# Margin comments on single-photon reflection by a two-level emitter

**The lines under comment.** A photon of angular frequency $\omega$ travels in a one-dimensional waveguide and meets a two-level emitter of transition frequency $\omega_0$. With $\Delta=\omega-\omega_0$, its reflection and transmission amplitudes are

$$r=-\frac{\Gamma_{1D}}{\Gamma_{1D}+\Gamma'-2i\Delta},\qquad t=1+r .$$

Here $\Gamma_{1D}$ is the energy decay rate of the emitter into the guide, both directions together, and $\Gamma'$ is its decay rate into everything else. On resonance the reflected and transmitted fractions of the power are $R=\beta^2$ and $T=(1-\beta)^2$, with $\beta=\Gamma_{1D}/(\Gamma_{1D}+\Gamma')$.

## 1. Beside "a two-level emitter in a waveguide": the premises

- The guide carries right- and left-moving photons of constant speed $v$. The linear dispersion is extended to all wave numbers.
- The emitter has two levels, sits at $x=0$ and couples equally to both directions, with a real strength $V$ that does not depend on frequency.
- The rotating-wave approximation holds, so the number of excitations is conserved.
- There is no pure dephasing. Losses are emission into one further continuum, with coordinate $y$, speed $v'$ and coupling $V'$.

Time dependence is $e^{-i\omega\tau}$, with $\tau$ the time. The Hamiltonian is

$$\frac{H}{\hbar}=\omega_0\sigma_+\sigma_-+\int dx\,\big[a_R^\dagger(-iv\partial_x)a_R+a_L^\dagger(iv\partial_x)a_L\big]+\int dy\,b^\dagger(-iv'\partial_y)b$$
$$\qquad+\,V\int dx\,f(x)\big[(a_R^\dagger+a_L^\dagger)\sigma_-+\text{h.c.}\big]+V'\int dy\,f(y)\big[b^\dagger\sigma_-+\text{h.c.}\big].$$

The profile $f\ge 0$ has unit area and a width that is sent to zero at the end, so that $f\to\delta$. Keeping the loss continuum inside $H$ makes the total evolution unitary, and no imaginary frequency has to be inserted by hand.

## 2. Beside "the one-photon state": four equations

Since the excitation number is conserved, a state with one excitation stays of the form

$$|\psi\rangle=\int dx\,\big[\phi_R(x)a_R^\dagger+\phi_L(x)a_L^\dagger\big]|0\rangle+\int dy\,\chi(y)b^\dagger|0\rangle+\eta\,\sigma_+|0\rangle ,$$

where $|0\rangle$ has no photon and the emitter in its ground state. Comparing coefficients in $H|\psi\rangle=\hbar\omega|\psi\rangle$ gives

$$-iv\phi_R'+Vf\eta=\omega\phi_R,\qquad iv\phi_L'+Vf\eta=\omega\phi_L,\qquad -iv'\chi'+V'f\eta=\omega\chi,$$
$$\omega_0\eta+V\int f\,(\phi_R+\phi_L)\,dx+V'\int f\chi\,dy=\omega\eta .$$

## 3. Beside "matching at the emitter": where $t=1+r$ comes from

Let the photon arrive from the left with unit amplitude, and let nothing arrive from the right or in the loss channel. Put $k=\omega/v$ and $F(x)=\int_{-\infty}^x f\,dx'$, which rises from 0 to 1. Writing $\phi_R=e^{ikx}u(x)$ turns the first equation into $u'=-i(V\eta/v)\,f\,e^{-ikx}$. As the width of $f$ goes to zero, the exponential tends to 1 wherever $f\neq0$. Hence

$$u=1-\frac{iV\eta}{v}F .$$

For the left-mover put $\phi_L=e^{-ikx}w(x)$. Then $w'=i(V\eta/v)f$ in the same limit, and $w$ vanishes on the far right, so

$$w=-\frac{iV\eta}{v}(1-F).$$

In the loss channel the same steps give $\chi=-i(V'\eta/v')F(y)\,e^{i\omega y/v'}$. Reading off the outgoing amplitudes,

$$t=1-\frac{iV\eta}{v},\qquad r=-\frac{iV\eta}{v},\qquad s=-\frac{iV'\eta}{v'} .$$

The first two give $t=1+r$. The emitter radiates equal amplitudes both ways, and the forward one is added to the incident wave. This relation holds at every detuning and with loss present.

## 4. Beside "the field at $x=0$": why half the jump

With a bare $\delta(x)$ the emitter equation asks for the value of a function at its own discontinuity. The profile settles it. Because $F'=f$,

$$\int fF\,dx=\tfrac12\big[F^2\big]_{-\infty}^{\infty}=\tfrac12 ,$$

whatever the shape of $f$, symmetric or not. Therefore

$$\int f\phi_R\,dx\to\frac{1+t}{2},\qquad \int f\phi_L\,dx\to\frac r2,\qquad \int f\chi\,dy\to\frac s2 .$$

## 5. Beside "solving for $r$": the algebra in full

Insert these averages into the emitter equation and use $t=1+r$:

$$\Delta\,\eta=V\,\frac{1+t+r}{2}+\frac{V's}{2}=V(1+r)+\frac{V's}{2}=V-\frac{iV^2}{v}\eta-\frac{iV'^2}{2v'}\eta .$$

Define

$$\Gamma_{1D}=\frac{2V^2}{v},\qquad \Gamma'=\frac{V'^2}{v'},\qquad \Gamma=\Gamma_{1D}+\Gamma' .$$

Then

$$\eta=\frac{V}{\Delta+i\Gamma/2},\qquad r=-\frac{iV\eta}{v}=\frac{-i\,\Gamma_{1D}/2}{\Delta+i\Gamma/2}.$$

Multiplying numerator and denominator by $-2i$ gives

$$r=-\frac{\Gamma_{1D}}{\Gamma_{1D}+\Gamma'-2i\Delta},\qquad t=\frac{\Gamma'-2i\Delta}{\Gamma_{1D}+\Gamma'-2i\Delta}.$$

With the opposite time convention $e^{+i\omega\tau}$, both amplitudes are replaced by their complex conjugates.

## 6. Beside "$\Gamma_{1D}$ is the decay rate": a proof that the names fit

So far the two rates are abbreviations. To identify them, start at $\tau=0$ with the emitter excited and all channels empty. The right-moving amplitude obeys

$$\partial_\tau\phi_R+v\,\partial_x\phi_R=-iVf\eta(\tau).$$

In the point limit the emitted wave is $\phi_R=-i(V/v)F(x)\,\eta(\tau-x/v)$ behind its front, and zero beyond it. Its average over $f$ is $-iV\eta/(2v)$ by comment 4. The left-mover contributes the same average, and the loss channel contributes $-iV'\eta/(2v')$. So

$$\dot\eta=-i\omega_0\eta-\Big(\frac{V^2}{v}+\frac{V'^2}{2v'}\Big)\eta=-\Big(i\omega_0+\frac{\Gamma}{2}\Big)\eta ,$$

and the excited-state probability $|\eta|^2$ decays at the rate $\Gamma_{1D}+\Gamma'$.

The probability leaving per unit time through the two directions of the guide is $2v\,|V\eta/v|^2=\Gamma_{1D}|\eta|^2$. Through the loss channel it is $v'|V'\eta/v'|^2=\Gamma'|\eta|^2$. Each rate therefore belongs to its channel. The probability that the photon ends in the guide is

$$\int_0^\infty\Gamma_{1D}\,e^{-\Gamma\tau}\,d\tau=\frac{\Gamma_{1D}}{\Gamma}=\beta .$$

## 7. Beside "$R+T<1$": the missing power is accounted for

Powers at one frequency are compared through probability currents, which are speed times squared amplitude. The incident current is $v$. The lost fraction is

$$A=\frac{v'|s|^2}{v}=\frac{\Gamma'|\eta|^2}{v}=\frac{2\Gamma_{1D}\Gamma'}{\Gamma^2+4\Delta^2},$$

where $V^2/v=\Gamma_{1D}/2$ was used. The other two fractions are

$$R=|r|^2=\frac{\Gamma_{1D}^2}{\Gamma^2+4\Delta^2},\qquad T=|t|^2=\frac{\Gamma'^2+4\Delta^2}{\Gamma^2+4\Delta^2}.$$

The three numerators add up to $(\Gamma_{1D}+\Gamma')^2+4\Delta^2$, so $R+T+A=1$. At $\Delta=0$,

$$R=\beta^2,\qquad T=(1-\beta)^2,\qquad A=2\beta(1-\beta).$$

For $\Gamma_{1D}>0$, the numerator of $T$ vanishes if and only if $\Gamma'=0$ and $\Delta=0$. Total extinction thus requires $\beta=1$ and exact resonance. Then $A=0$ and $R=1$: the forward-radiated wave cancels the incident one, and the photon is reflected, not absorbed.

The extinction $1-T=(\Gamma_{1D}^2+2\Gamma_{1D}\Gamma')/(\Gamma^2+4\Delta^2)$ falls to half its peak at $\Delta=\pm\Gamma/2$. Its full width at half maximum, in angular frequency, is $\Gamma$.

## 8. Beside "the loss is at most one half": the half that cannot be absorbed

The bound follows on resonance from

$$\tfrac12-2\beta(1-\beta)=\tfrac12(1-2\beta)^2\ge0 ,$$

with equality at $\beta=1/2$, where $R=T=1/4$. Detuning increases the denominator of $A$, so the bound holds at every frequency.

Its origin is mirror symmetry. Send equal amplitudes from both sides: each outgoing arm receives $t+r$ times that amplitude. Send opposite amplitudes: the factor is $t-r$. Hence

$$S_{\text{even}}=t+r=1+2r,\qquad S_{\text{odd}}=t-r=1 .$$

The odd combination passes without loss. A photon from one side is an equal superposition of even and odd, with probability $1/2$ in each, so

$$A=\tfrac12\big(1-|S_{\text{even}}|^2\big)\le\tfrac12 .$$

On resonance $S_{\text{even}}=1-2\beta$. This vanishes at $\beta=1/2$, where the even half is absorbed completely.

## 9. Beside "$r=-\beta$": a sign that depends on the measured field

The amplitudes $\phi_R$ and $\phi_L$ were given phases that make both couplings equal. For a flux qubit coupled to the line through its current, they therefore represent current waves, and $r$ is the ratio of reflected to incident current at $x=0$. In a line of real wave impedance $Z$, voltage and current obey $U=ZI$ for a right-moving wave and $U=-ZI$ for a left-moving one. The voltage reflection amplitude is then $r_U=-r$, which equals $+\beta$ on resonance, and the matching relation reads $t=1-r_U$. The powers $R$, $T$ and $A$ are unchanged.

## 10. Beside "94 percent extinction": a flux qubit in an open coplanar line

Consider a model flux qubit that satisfies the premises above, in a coplanar line without reflections at its ends. The given power extinction on resonance is 94 percent, understood as $1-T$ for a single photon. So $T$ = 6.0 percent.

The equation $T=(1-\beta)^2$ has the roots $\beta=1\pm\sqrt T$. Since $\beta\le1$, the lower sign applies:

$$\beta=1-\sqrt{T},\qquad \frac{\Gamma'}{\Gamma_{1D}}=\frac{1-\beta}{\beta}.$$

This gives $\beta$ = 0.755 and $\Gamma'/\Gamma_{1D}$ = 0.324. The incident power divides as follows.

| Destination | Formula | Percent of incident power |
|---|---|---|
| Reflected | $\beta^2$ | 57.0 |
| Transmitted | $(1-\beta)^2$ | 6 |
| Lost | $2\beta(1-\beta)$ | 37.0 |

The extinction is the sum of the first and last rows, so it must not be read as the reflectance.

The plot below shows the three fractions on resonance, $\Delta=0$, as functions of $\beta$, with the model qubit marked at $\beta$ = 0.755. The loss peaks at one half for $\beta=1/2$ and vanishes at both ends, while the reflected fraction rises steadily to 1. At the marked value little is transmitted, yet a large part of the missing power is lost rather than reflected.

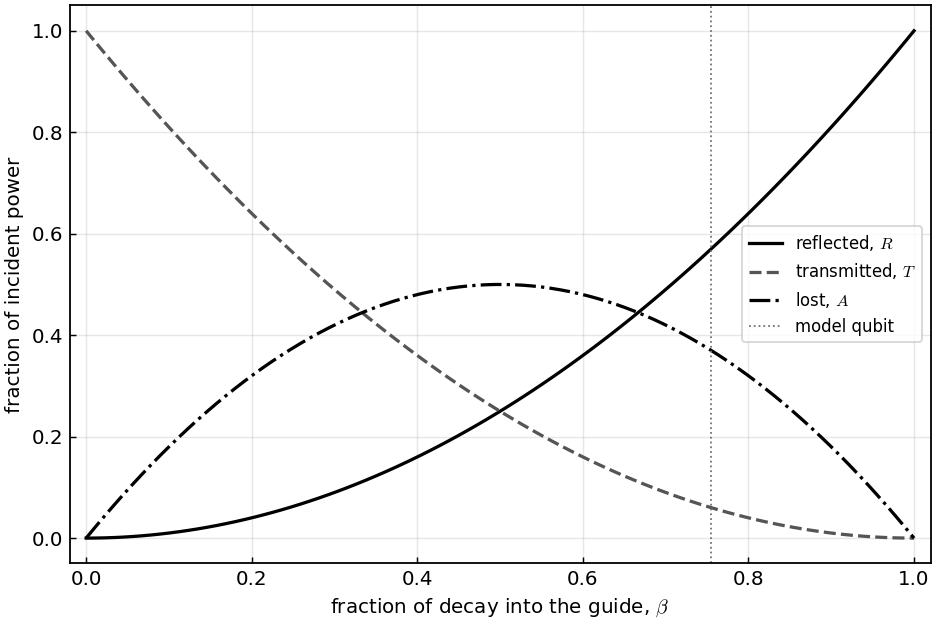

To turn the ratio into rates, take an assumed $\Gamma_{1D}$ of 6 × 10⁷ $\mathrm{s^{-1}}$. The model then has $\Gamma'$ = 1.95 × 10⁷ $\mathrm{s^{-1}}$, and the extinction dip has a full width at half maximum of 7.95 × 10⁷ $\mathrm{s^{-1}}$ in angular frequency, or 1.26 × 10⁷ cycles per second.